SURFACE RETURN FRACTION OF AN IMPLANTED POSITRON BEAM

QUESTION

Positrons are implanted at a steady rate into a vacancy-rich GaN epitaxial layer. They stop with the depth distribution

P(z) = (2z/z₀²) exp(−z²/z₀²), z ≥ 0,

and then diffuse until they annihilate in the bulk, are trapped at a vacancy, or reach the surface.

(a) Show that P is normalised and relate z₀ to the mean stopping depth.
(b) Set up the steady-state diffusion problem and identify the diffusion length L.
(c) Express the fraction J that returns to the surface as an integral over P.
(d) Evaluate the integral.
(e) Confirm the result from the explicit positron density.
(f) Find how the remaining positrons divide between bulk and vacancies, and how J depends on the trapping rate.
(g) Evaluate J for a model layer with and without vacancies.

PREMISES AND CONVENTIONS

1. The layer is treated as the half space z > 0, with its surface at z = 0. Beam and layer are laterally uniform, so all densities depend on z alone.
2. F is the number of positrons that stop in the layer per unit area and time. J is a fraction of F, so positrons scattered back before stopping are not counted.
3. A stopped positron is thermalised and diffuses with a constant coefficient D. There is no electric field, and the positrons do not interact with one another.
4. A free positron annihilates at the bulk rate λ_B and is trapped at the rate κ. Both rates are uniform in depth. A trapped positron is immobile and annihilates in its trap without escaping.
5. The surface absorbs every positron that reaches it.

The complementary error function is erfc(x) = (2/√π) ∫ₓ^∞ exp(−t²) dt, and erfc(0) = 1. A prime denotes a derivative with respect to the stated argument.

SOLUTION

(a) Stopping profile

Put u = z/z₀. Then P(z) dz = 2u exp(−u²) du. Since 2u exp(−u²) is the derivative of −exp(−u²),

∫₀^∞ P dz = [−exp(−u²)]₀^∞ = 1.

The mean depth follows by integration by parts:

z̄ = z₀ ∫₀^∞ u · 2u exp(−u²) du
= z₀ { [−u exp(−u²)]₀^∞ + ∫₀^∞ exp(−u²) du }
= (√π/2) z₀.

The bracket vanishes at both ends, and the remaining Gaussian integral is √π/2. Hence

z₀ = 2z̄/√π. (1)

The second moment is needed in part (f). With w = u²,

⟨u²⟩ = ∫₀^∞ 2u³ exp(−u²) du = ∫₀^∞ w exp(−w) dw = 1. (2)

(b) Diffusion problem

Let n(z) be the number of free positrons per unit volume. Their current density in the +z direction is −D n′(z), by Fick's law. In a thin slice at depth z, diffusion supplies D n″ per unit volume and time, implantation supplies F P, and annihilation and trapping remove (λ_B + κ) n. In the steady state these terms balance:

D n″ − (λ_B + κ) n + F P = 0. (3)

Trapped positrons do not re-enter this balance, because they do not escape. Trapping therefore acts on the free positrons as an additional loss rate. Define the total loss rate and the diffusion length by

γ = λ_B + κ, L = √(D/γ) = √[D/(λ_B + κ)]. (4)

The absorbing surface requires n(0) = 0. In the half space, n(z) → 0 as z → ∞.

These conditions determine n. The difference w of two solutions obeys w″ = w/L², so it has the form A exp(z/L) + B exp(−z/L). Decay at large depth gives A = 0, and w(0) = 0 then gives B = 0.

The current towards the surface, in the −z direction, is +D n′(0). The return fraction is therefore

J = D n′(0)/F. (5)

(c) Return fraction as an average over depth

The slope n′(0) can be found without solving for n. Take the function φ(z) = exp(−z/L), which satisfies D φ″ = γ φ and φ(0) = 1. Multiply (3) by φ and integrate over the half space:

D ∫₀^∞ φ n″ dz − γ ∫₀^∞ φ n dz + F ∫₀^∞ φ P dz = 0. (6)

Two integrations by parts give

∫₀^∞ φ n″ dz = [φ n′ − φ′ n]₀^∞ + ∫₀^∞ φ″ n dz.

The upper boundary term vanishes for the following reason. Both n and P are bounded, so n″ is bounded by (3), and n′ can grow at most linearly with z. The exponential decay of φ and φ′ then removes both products. At the lower boundary φ = 1 and n = 0, so the bracket contributes −n′(0). Equation (6) becomes

−D n′(0) + ∫₀^∞ (D φ″ − γ φ) n dz + F ∫₀^∞ φ P dz = 0.

The middle integral is zero by the choice of φ. With (5),

J = ∫₀^∞ P(z) exp(−z/L) dz. (7)

Thus exp(−z/L) is the probability that a positron stopped at depth z reaches the surface, and J is its average over the stopping profile.

(d) Evaluation

Introduce the ratio a = z₀/L. In terms of u = z/z₀, equation (7) reads

J = ∫₀^∞ 2u exp(−u²) exp(−au) du.

Integrate by parts, with 2u exp(−u²) as the derivative of −exp(−u²):

J = [−exp(−u² − au)]₀^∞ − a ∫₀^∞ exp(−u² − au) du
= 1 − a ∫₀^∞ exp(−u² − au) du. (8)

The minus sign before the integral arises because the derivative of exp(−au) is −a exp(−au). To evaluate the integral, complete the square,

u² + au = (u + a/2)² − a²/4,

and substitute t = u + a/2. The lower limit becomes a/2:

∫₀^∞ exp(−u² − au) du = exp(a²/4) ∫_{a/2}^∞ exp(−t²) dt = (√π/2) exp(a²/4) erfc(a/2).

Inserting this in (8) gives the required result:

J = 1 − (√π/2) a exp(a²/4) erfc(a/2), a = z₀/L = z₀ √[(λ_B + κ)/D]. (9)

(e) Confirmation from the explicit density

Write n = (F z₀/D) v(u), where v is dimensionless. Since d²/dz² = (1/z₀²) d²/du² and γ z₀²/D = a², equation (3) becomes

v″ − a² v = −2u exp(−u²), v(0) = 0, v(∞) = 0. (10)

The solution is

v(u) = (√π/4) exp(a²/4) [f(u) − g(u)], (11)
f(u) = exp(−au) erfc(a/2 − u),
g(u) = exp(au) erfc(a/2 + u).

To verify it, put E(u) = exp(−a²/4 − u²). The derivative of erfc(x) is −(2/√π) exp(−x²), and in both functions the product of exponentials reduces to E. Therefore

f′ = −a f + (2/√π) E,
g′ = a g − (2/√π) E.

Differentiate once more, using E′ = −2u E:

f″ = a² f − (2/√π)(a + 2u) E,
g″ = a² g − (2/√π)(a − 2u) E.

Subtraction gives f″ − g″ = a²(f − g) − (8u/√π) E. Multiplication by (√π/4) exp(a²/4) turns the last term into −2u exp(−u²), as (10) demands.

The boundary conditions also hold. At u = 0, f = g = erfc(a/2), so v(0) = 0. At large u, f ≤ 2 exp(−au). The inequality erfc(x) ≤ exp(−x²) for x ≥ 0 gives g ≤ E. Both functions therefore tend to zero.

The first derivative is

v′(u) = exp(−u²) − (√π/4) a exp(a²/4) [f(u) + g(u)]. (12)

Equation (5) reads J = v′(0) in these variables, because n′(0) = (F/D) v′(0). Setting u = 0 in (12) gives f + g = 2 erfc(a/2) and reproduces (9). Equation (12) also shows that v′ → 0 as u → ∞, which is used next.

(f) Fate of the other positrons and effect of trapping

Integrate (3) over the half space. The derivative n′ vanishes at infinity and P is normalised, so

−D n′(0) − γ ∫₀^∞ n dz + F = 0.

Division by F and use of (5) give (γ/F) ∫₀^∞ n dz = 1 − J. Bulk annihilation takes the share λ_B/γ of this loss, and trapping takes the share κ/γ. The fractions annihilating in the bulk and at vacancies are

f_B = (1 − J) λ_B/(λ_B + κ),
f_V = (1 − J) κ/(λ_B + κ), (13)

and J + f_B + f_V = 1.

Next, differentiate J with respect to a. Put h = exp(a²/4) erfc(a/2), so that J = 1 − (√π/2) a h and h′ = (a/2) h − 1/√π. Then

dJ/da = −(√π/2) h − (√π/2) a [(a/2) h − 1/√π]
= a/2 − (√π/2) h (1 + a²/2).

Equation (9) gives (√π/2) h = (1 − J)/a. Substitution yields

dJ/da = aJ/2 − (1 − J)/a. (14)

For fixed z₀ and D, a is proportional to √γ, so da/dκ = a/(2γ). Hence

dJ/dκ = [a²J/2 − (1 − J)]/[2(λ_B + κ)]. (15)

The sign follows from the integral form of J. Differentiating under the integral sign gives

dJ/da = −∫₀^∞ 2u² exp(−u² − au) du < 0.

More trapping therefore lowers the return fraction. Together with (14), this inequality also supplies an upper bound for a > 0:

J < 2/(2 + a²). (16)

Two limits complete the dependence on a.

Small a: for x ≥ 0, exp(−x) lies between 1 − x and 1 − x + x²/2. Put x = au and average over the profile, using ⟨u⟩ = √π/2 and (2):

1 − (√π/2) a ≤ J ≤ 1 − (√π/2) a + a²/2.

By (1), (√π/2) a = z̄/L. Thus J tends to 1 as a → 0, and its initial decrease is z̄/L.

Large a: substitute t = au in the integral for J:

J = (2/a²) ∫₀^∞ t exp(−t) exp(−t²/a²) dt.

The integrand is bounded by the integrable function t exp(−t) and tends to it as a → ∞. By dominated convergence the integral tends to 1, so a²J → 2. In this limit J approaches 2D/[(λ_B + κ) z₀²].

(g) Numerical illustration: a model vacancy-rich GaN layer

The beam is set to a mean stopping depth z̄ = 100 nm. The following parameters of the model are assumed:

Diffusion coefficient: D = 1 cm²/s
Bulk annihilation rate: λ_B = 6 ns⁻¹
Trapping coefficient: μ_V = 10¹⁵ s⁻¹
Vacancies per atom: c_V = 10⁻⁵

The trapping rate is taken as proportional to the vacancy fraction, κ = μ_V c_V. The comparison layer has κ = 0 and otherwise the same parameters.

Step 1. Equation (1) gives the profile parameter

z₀ = 2z̄/√π = 113 nm.

Step 2. The trapping rate and the total loss rate are

κ = 10 ns⁻¹,
γ = λ_B + κ = 16 ns⁻¹.

Step 3. Equation (4) gives the diffusion length in the vacancy-rich layer, and the ratio a follows:

L = √(D/γ) = 79.1 nm,
a = z₀/L = 1.43.

Step 4. The factors in (9) are

exp(a²/4) = 1.66,
erfc(a/2) = 0.313.

The return fraction is therefore

J = 1 − (√π/2) a exp(a²/4) erfc(a/2) = 0.341.

Step 5. Equation (13) divides the remainder:

f_B = 0.247,
f_V = 0.412.

Step 5 is extended in the figure to other vacancy fractions c_V, with z̄ = 100 nm, D = 1 cm²/s, λ_B = 6 ns⁻¹ and μ_V = 10¹⁵ s⁻¹ held fixed. As c_V increases, the trapped fraction f_V grows at the expense of both the surface return J and the bulk fraction f_B. The vertical line marks the vacancy-rich model layer.

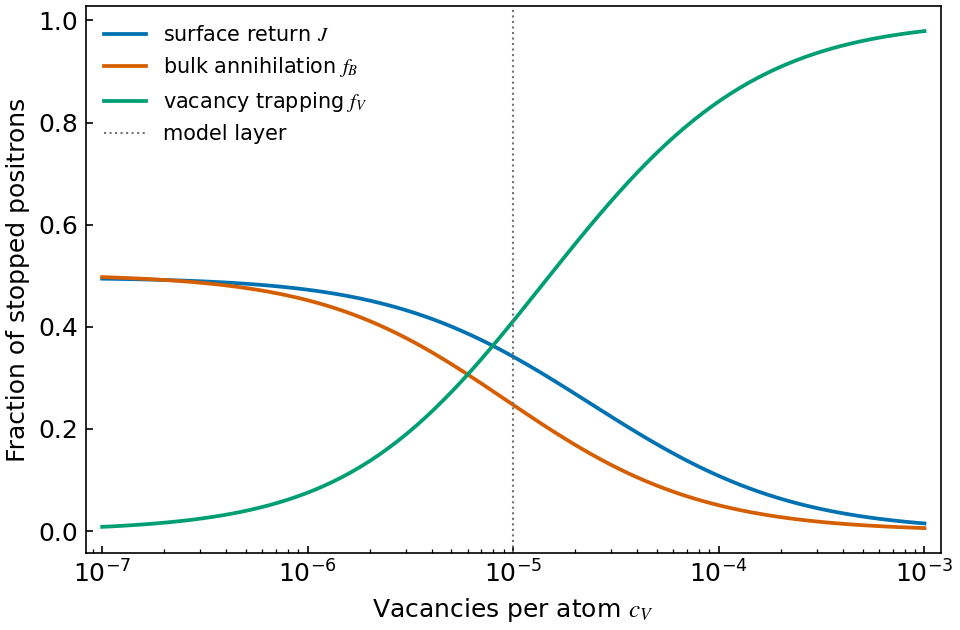

Step 6. For the comparison layer without vacancies, the same formulas give

L = 129 nm,
a = 0.874,
J = 0.497.

Answer: in this model, vacancy trapping shortens the diffusion length from 129 nm to 79.1 nm and lowers the surface return fraction from 49.7 % to 34.1 %. These values follow from the assumed parameters and describe the model layer.